# Nuclei of finite size: the first correction to the Dawson thickness law

## Premises

The Dawson thickness law treats each nucleus as a point. We replace the points by discs of radius $a$ and keep three premises:

1. The passivated surface is the plane $z=0$. The defects lie level with it, and their centres form a Poisson distribution of density $N$ per unit area.
2. Growth starts on all defects at the first cycle, and no nuclei form between them.
3. Each cycle advances the film surface by $g$ in every direction, including sideways over the passivated surface. After $n$ cycles the film consists of the points above the plane that lie within $R=gn$ of a defect.

The mean thickness $h$ is the mean film volume per unit substrate area. We treat $n$ as continuous and define the growth per cycle as $G=dh/dn$. The scaled variables are

$$\ell=\frac{1}{\sqrt{\pi N}},\qquad x=\frac{R}{\ell},\qquad \varepsilon=\frac{a}{\ell}.$$

## Where the point assumption enters

> **Predict.** A point at height $z<R$ belongs to the film if some defect centre lies within a lateral distance $\rho(z)$. What fraction of the plane at that height is filled?

A circle of radius $\rho$ contains no centre with the Poisson probability $e^{-\pi N\rho^2}$. The filled fraction is the complement, and adding up the slices gives

$$h=\int_0^R\left[1-e^{-\pi N\rho(z)^2}\right]dz. \tag{1}$$

The size of a defect enters through $\rho(z)$. A point grows into a hemisphere, so $\rho=\sqrt{R^2-z^2}$. With $t=z/\ell$, equation (1) becomes

$$h_0=R-\frac{D(x)}{\sqrt{\pi N}},\qquad D(x)=e^{-x^2}\int_0^x e^{t^2}dt, \tag{2}$$

where $D$ is the Dawson function. Since $D'=1-2xD$, the growth per cycle is

$$G_0=gF(x),\qquad F(x)=2xD(x).$$

Setting $F'=2x+(2-4x^2)D$ to zero gives $D=x/(2x^2-1)$. At such a point with $x>0$, the positivity of $D$ requires $2x^2>1$, so $F=2x^2/(2x^2-1)>1$ and $F''=4(1-F)<0$. Every stationary point with $x>0$ is therefore a maximum, so there is at most one in this range. It lies at $x_0$ = 1.502, with $F_0=F(x_0)$ = 1.285. For point nuclei neither number depends on $N$ or $g$.

## Dropping the assumption

> **Predict.** Does a disc of radius $a$ amount to a head start, so that $R$ can be replaced by $R+a$ in equation (2)?

It does not, because the disc widens the island without raising its top. A point at lateral distance $r>a$ from the centre is a distance $\sqrt{(r-a)^2+z^2}$ from the disc. The island thus has a flat top at height $R$ and a rim of quarter-circle profile:

$$\rho(z)=a+\sqrt{R^2-z^2}.$$

Write $\sigma=\sqrt{x^2-t^2}$ and $f(\sigma)=1-e^{-\sigma^2}$. Equation (1) now reads

$$h=\ell\int_0^x f(\sigma+\varepsilon)\,dt. \tag{3}$$

At $z=0$ the head start does hold. The covered fraction of the substrate is $1-e^{-(x+\varepsilon)^2}$, so any coverage above the initial one is reached $a/g$ cycles earlier than with points.

## The first correction

> **Predict.** The discs initially cover a fraction $1-e^{-\varepsilon^2}$ of the surface, which is of second order in $\varepsilon$. Is the thickness correction also of second order?

It is of first order, because each island gains a strip of width $a$ along its whole perimeter. Taylor's theorem gives

$$f(\sigma+\varepsilon)=f(\sigma)+2\varepsilon\sigma e^{-\sigma^2}+\tfrac12\varepsilon^2f''(\xi)$$

for some $\xi$ between $\sigma$ and $\sigma+\varepsilon$. The function $f''(\xi)=(2-4\xi^2)e^{-\xi^2}$ has the extreme values $2$ and $-4e^{-3/2}$, so $|f''|\le2$. Integrating over $t$ yields

$$h=h_0+aB(x)+\Delta,\qquad |\Delta|\le\varepsilon^2R, \tag{4}$$

$$B(x)=2\int_0^x\sigma e^{-\sigma^2}dt.$$

To evaluate $B$, put $t=x\sin\theta$, so that $\sigma=x\cos\theta$. Then set $\varphi=2\theta$ and $u=x^2/2$:

$$B=2x^2\int_0^{\pi/2}\cos^2\theta\,e^{-x^2\cos^2\theta}d\theta=u\,e^{-u}\int_0^\pi(1+\cos\varphi)\,e^{-u\cos\varphi}d\varphi.$$

The modified Bessel functions of integer order $k$ obey $\int_0^\pi\cos(k\varphi)\,e^{-u\cos\varphi}d\varphi=(-1)^k\pi I_k(u)$. Hence

$$\boxed{B(x)=\pi u\,e^{-u}\left[I_0(u)-I_1(u)\right],\qquad u=\frac{x^2}{2}.} \tag{5}$$

## Early and late growth

> **Predict.** Does lowering $N$ reduce the relative error of the point law in the early cycles? Does the extra thickness survive after the film closes?

For $x\ll1$ and $\varepsilon\ll1$, expanding the exponential in equation (1) gives $h=NV$, where $V$ is the volume of one island:

$$V=\pi\int_0^R\rho^2dz=\tfrac23\pi R^3+\tfrac12\pi^2aR^2+\pi a^2R.$$

The second term reproduces the limit $B\to\pi x^2/2$ of equation (5). Its ratio to the first term is $3\pi a/(4R)$, which does not contain $N$: fewer defects do not reduce the early relative error. The third term is $2a/(\pi R)$ times the second, so the first-order term dominates the correction when $R\gg a$.

For late growth, take $\sigma$ as the integration variable:

$$B=2\int_0^x\frac{\sigma^2e^{-\sigma^2}}{\sqrt{x^2-\sigma^2}}\,d\sigma\;\to\;\frac{\sqrt\pi}{2x}\qquad(x\gg1).$$

The extra thickness decays, since both films approach the same top height $R$. Between the two limits $B$ peaks at $x$ = 1.26, where it equals 0.829.

## The peak in growth per cycle

> **Predict.** Discs give a thicker film than points. Do they also give a higher peak in growth per cycle?

Differentiating equation (4) gives, to first order,

$$G/g=F(x)+\varepsilon B'(x).$$

The identities $I_0'=I_1$ and $I_1'=I_0-I_1/u$, together with $du/dx=x$, lead to

$$B'=\pi x\,e^{-u}I_0(u)-2xB,\qquad B''=\pi e^{-u}I_0(u)-4B-2xB'.$$

The peak moves by $\delta x$, fixed by $F''(x_0)\,\delta x+\varepsilon B''(x_0)=0$. Because $F'(x_0)=0$, this displacement does not affect the peak height at first order. Therefore

$$\frac{G_{\max}}{g}=F_0+\varepsilon B'(x_0),\qquad \delta x=\varepsilon\,\frac{B''(x_0)}{4(F_0-1)}. \tag{6}$$

The coefficients are $B'(x_0)$ = −0.310 and $\delta x/\varepsilon$ = −0.746. The peak is **lower and earlier**. It is lower because $x_0$ lies beyond the maximum of $B$, where the extra thickness is already shrinking. The ratio $G_{\max}/g$ now depends on the defect density through $\varepsilon=a\sqrt{\pi N}$.

For comparison, Leibniz's rule applied to equation (3) gives the growth per cycle without expansion:

$$\frac Gg=1-e^{-\varepsilon^2}+2x\int_0^{\pi/2}(\varepsilon+x\cos\theta)\,e^{-(\varepsilon+x\cos\theta)^2}d\theta. \tag{7}$$

## TiO₂ on a defective alkylsilane monolayer

Take a monolayer with 10⁹ defects per cm², so that $\ell$ = 178 nm. For the TiO₂ we assume an advance of $g$ = 0.05 nm per cycle, and for the defects an assumed radius of $a$ = 5 nm. Then $\varepsilon$ = 0.0280. The results below belong to this model with its two assumed parameters.

> **Predict.** Is the relative thickness correction of order $\varepsilon$ throughout the deposition?

| Cycles $n$ | $h_0$ (nm) | First correction $aB$ (nm) | $h-h_0$ from (3) (nm) | $aB/h_0$ (%) |
|---|---|---|---|---|
| 200 | 0.0209 | 0.0246 | 0.0324 | 118 |
| 1000 | 2.54 | 0.582 | 0.615 | 22.9 |
| 4000 | 107 | 4.06 | 4.03 | 3.80 |
| 10000 | 466 | 1.80 | 1.76 | 0.386 |

It is not, because the early correction is set by $a/R$. In the first row the correction exceeds $h_0$ itself, and the term $\pi a^2R$ accounts for most of the gap between the two correction columns. In absolute terms the first correction peaks at 4.14 nm, near cycle 4485.

The extra thickness per disc radius, $(h-h_0)/a$, is plotted against $x$ at fixed $\ell$ = 178 nm, both as the first-order result $B(x)$ and from the unexpanded equation (3). For $a$ = 5 nm the two nearly coincide, while for discs of 50 nm ($\varepsilon$ = 0.28) the first order visibly underestimates the early correction and overestimates the late one. All three curves are already falling at $x_0$, which is why the discs lower the peak growth per cycle.

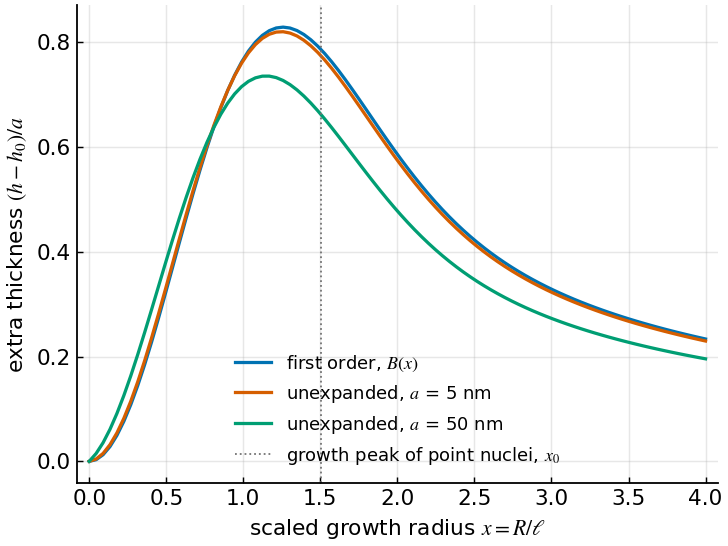

The growth peak changes as follows.

| Treatment | $G_{\max}/g$ | Cycle of the peak |
|---|---|---|
| Point nuclei | 1.285 | 5359 |
| Discs, first order (6) | 1.276 | 5285 |
| Discs, unexpanded (7) | 1.276 | 5285 |

If closure is defined as 99 % coverage, point nuclei close the film at cycle 7657, and discs close it 100 cycles earlier. At first order the finite defect size lowers the peak growth per cycle by 0.68 %, brings it forward by 75 cycles, and adds 2.1 % to the mean thickness at $x_0$.